# Relaxation time of a plate that drains through one via void

A circular metal plate of radius $R$ lies under tension. A via lands at its centre, and a void of radius $a$ has opened there through the full plate thickness. No current flows. Atoms leave the void wall, spread into the plate and relieve its tension. The problems below derive the time constant of the last stage of this relief.

**Conventions.** The stress $\sigma$ is hydrostatic and positive in tension. It depends on the radius $r$ and the time $t$ alone. $J$ is the atom flux averaged over the plate thickness, $\Omega$ the atomic volume, $D$ the effective atomic diffusivity and $K$ the bulk modulus. $J_n$ and $Y_n$ with an index are Bessel functions of the first and second kind, $\gamma$ is Euler's constant, and $\ln$ is the natural logarithm.

## Problem 1: From atom flux to stress diffusion

The surroundings hold the local volume of the metal fixed. An atom in metal under stress $\sigma$ has the chemical potential $\mu=\mu_0-\Omega\sigma$. Find the equation that $\sigma$ obeys.

**Solution.** The atom concentration is $1/\Omega$ and the Einstein relation gives the mobility $D/(k_BT)$. Hence

$$J=-\frac{D}{\Omega k_BT}\nabla\mu=\frac{D}{k_BT}\nabla\sigma .$$

Atoms move towards higher tension. Let $\delta$ be the volume of added atoms per volume of metal. Conservation of atoms gives

$$\frac{\partial\delta}{\partial t}=-\Omega\,\nabla\cdot J .$$

Since the local volume is fixed, added atoms compress the metal elastically by the fraction $\delta$, so $\partial\sigma/\partial t=-K\,\partial\delta/\partial t$. Together, for uniform $D$, $K$ and $T$,

$$\frac{\partial\sigma}{\partial t}=k_s\nabla^2\sigma,\qquad k_s=\frac{DK\Omega}{k_BT}.$$

The quantity $k_s$ is the stress diffusivity. For a cubic crystal, a dilatation $e$ shared equally by the three axes produces the stress $(C_{11}+2C_{12})e/3$ on each axis, so $K=(C_{11}+2C_{12})/3$.

## Problem 2: The decaying modes

The void wall carries no stress, with its capillary stress left out of the model, and no atoms cross the outer edge. Hold $a$ fixed. Find the condition that sets the decay times.

**Solution.** The boundary conditions are $\sigma(a,t)=0$ and $\partial\sigma/\partial r=0$ at $r=R$. Insert $\sigma=f(r)\,e^{-t/\tau}$ and set $q^2=1/(k_s\tau)$:

$$\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)=-q^2f .$$

The solution that vanishes at the void wall is, up to a factor,

$$f(r)=J_0(qr)\,Y_0(qa)-Y_0(qr)\,J_0(qa).$$

With $J_0'=-J_1$ and $Y_0'=-Y_1$, the blocking edge requires

$$J_1(x)\,Y_0(\varepsilon x)-Y_1(x)\,J_0(\varepsilon x)=0,\qquad x=qR,\quad \varepsilon=\frac aR .$$

Each positive root $x$ gives a time constant $\tau=R^2/(k_sx^2)$. The smallest root $x_1$ gives the longest one, $\tau_1$.

By Sturm–Liouville theory the modes are complete and orthogonal with weight $r$, and the lowest mode has no zero between $a$ and $R$. A stress that starts out tensile throughout the plate therefore contains this mode with a nonzero amplitude. All other modes decay faster, so $\tau_1$ governs late times.

## Problem 3: The small void

Show that the lowest root tends to zero as $\varepsilon\to0$, and find $\tau_1$ in this limit.

**Solution.** Take $\varepsilon$ small enough that $J_0(\varepsilon x)^2>1/2$ on the range of $x$ considered. A zero of $J_1(x)$ is then no root, because $Y_1(x)$ differs from zero there. The roots are the zeros of

$$G(x)=\frac{Y_1(x)}{J_1(x)}-\frac{Y_0(\varepsilon x)}{J_0(\varepsilon x)} .$$

The Wronskian of the Bessel functions gives

$$G'(x)=\frac{2}{\pi x}\left[\frac1{J_1(x)^2}-\frac1{J_0(\varepsilon x)^2}\right].$$

The identity $J_0^2+2\sum_{n\ge1}J_n^2=1$ implies $J_1^2\le1/2$, so $G'>0$. Between $x=0$ and the first positive zero of $J_1$, $G$ rises from $-\infty$ to $+\infty$ and has one root, $x_1$. The same holds between the first and second positive zeros of $J_1$, which gives the next root, $x_2$.

Now fix any point $x_0$ in the first interval. As $\varepsilon\to0$, $Y_0(\varepsilon x_0)\to-\infty$, so $G(x_0)\to+\infty$ and the root lies below $x_0$. Since $x_0$ can be chosen as small as desired, $x_1\to0$.

The expansions for small argument can therefore be used:

$$J_1(x)=\frac x2\left(1-\frac{x^2}{8}+\dots\right),$$

$$Y_1(x)=\frac2\pi\ln\frac x2\,J_1(x)-\frac{2}{\pi x}-\frac{x}{2\pi}(1-2\gamma)+\dots$$

Division gives

$$\frac{Y_1(x)}{J_1(x)}=\frac2\pi\left[\ln\frac x2+\gamma-\frac2{x^2}-\frac14-\frac12\right]+O(x^2).$$

The term $-1/4$ comes from the correction to $J_1$ in the denominator, and $-1/2$ comes from the last term shown of $Y_1$. At the void wall,

$$\frac{Y_0(\varepsilon x)}{J_0(\varepsilon x)}=\frac2\pi\left[\ln\frac{\varepsilon x}{2}+\gamma\right]+O(\varepsilon^2x^2).$$

Setting the two ratios equal cancels $\ln(x/2)+\gamma$ and leaves

$$\frac{2}{x_1^2}=\ln\frac Ra-\frac34+O(x_1^2).$$

With $\tau_1=R^2/(k_sx_1^2)$ the late-time constant for $a\ll R$ is

$$\boxed{\;\tau_1\simeq\frac{R^2}{2k_s}\left[\ln\frac Ra-\frac34\right]\;}$$

The remainder in the bracket vanishes as $a/R\to0$, because $x_1\to0$.

## Problem 4: How much does the void grow meanwhile?

The void supplies the atoms, so its radius changes. At some moment the mean tension left in the plate is $\bar\sigma$ and the void radius is $a$. Find the relative growth $g$ of the void area until the plate is free of stress, and its effect on the boxed formula.

**Solution.** Relief of the mean tension takes a mean added fraction $\bar\sigma/K$. To first order in $\bar\sigma/K$, with the metal area kept at its starting value $\pi(R^2-a^2)$, the void area must grow by $\pi(R^2-a^2)\bar\sigma/K$. Division by $\pi a^2$ gives

$$g=\left(\frac{R^2}{a^2}-1\right)\frac{\bar\sigma}{K}.$$

The final radius is $a\sqrt{1+g}$. Between the starting and final radii the bracket of the boxed formula falls by $\tfrac12\ln(1+g)$, so

$$\frac{\Delta\tau_1}{\tau_1}=-\frac{\ln(1+g)}{2\left[\ln(R/a)-3/4\right]} .$$

The fixed-radius premise thus requires a small $g$, which sets a limit on the remaining tension: $\bar\sigma\ll Ka^2/R^2$ for $a\ll R$. The radius $a$ in the formula is the void radius at this late stage, after the earlier growth.

## Problem 5: A copper plate

Apply the results to a Cu plate of radius 5 µm with a void of radius 50 nm at 200 °C.

**Data.** The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) serve as the elastic constants of the model at the plate temperature. The atomic volume $\Omega=$ 0.012 nm³ and the effective diffusivity $D=$ 1.0 × 10⁻¹⁸ m²/s are assumed. The times below are therefore those of the model.

**Solution.** *Stress diffusivity.* The bulk modulus is $K=$ 137 GPa. At $T=$ 473.15 K,

$k_s=DK\Omega/(k_BT)=$ 2.51 × 10⁻¹⁶ m²/s.

*Time constant.* The logarithm is $\ln(R/a)=$ 4.605, and the bracket is 3.855. The boxed formula gives

**$\tau_1\simeq$ 1.92 × 10⁵ s, or 53.2 hours.**

*Check against the full condition.* The numerical root of the condition in Problem 2 is $x_1=$ 0.7167. It gives 53.8 hours, which is longer than the formula's value by 1.0 %.

The check of the boxed formula against the full condition is extended to other void radii in the plot, which shows $\tau_1$ against $a$ at fixed $R=$ 5 µm and $k_s=$ 2.51 × 10⁻¹⁶ m²/s. The two curves nearly coincide for small voids and separate as $a$ grows, with the formula giving the shorter time.

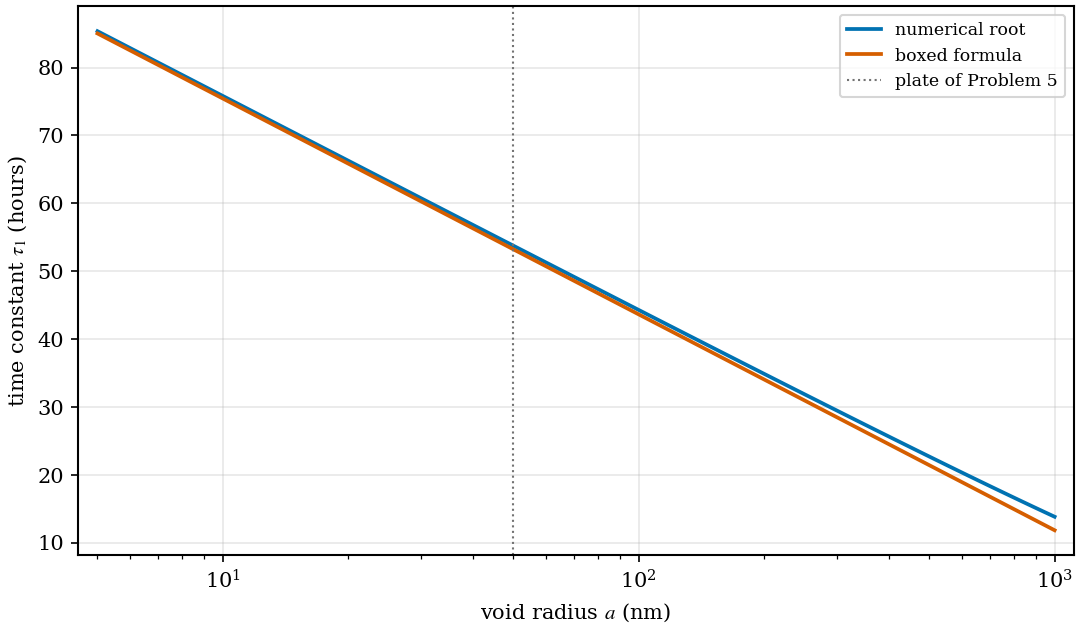

*When late times begin.* The next root is $x_2=$ 4.290, with the time constant $\tau_2=$ 1.50 hours. The amplitude of this mode relative to the lowest one decays with the time constant $\tau_1\tau_2/(\tau_1-\tau_2)=$ 1.54 hours, where $\tau_1$ is taken from the numerical root.

*Void growth.* For an assumed remaining mean tension of 1 MPa, the void area grows by 7.30 % until the stress is gone. This lowers the time constant of the boxed formula by 0.91 %.

*Effect of layout.* At fixed $k_s$ and $a$, doubling the plate radius multiplies $\tau_1$ by 4.72. At fixed $k_s$ and $R$, halving the void radius multiplies it by 1.18. The plate radius enters through the area to be relieved and through the logarithm, whereas the void radius enters through the logarithm alone.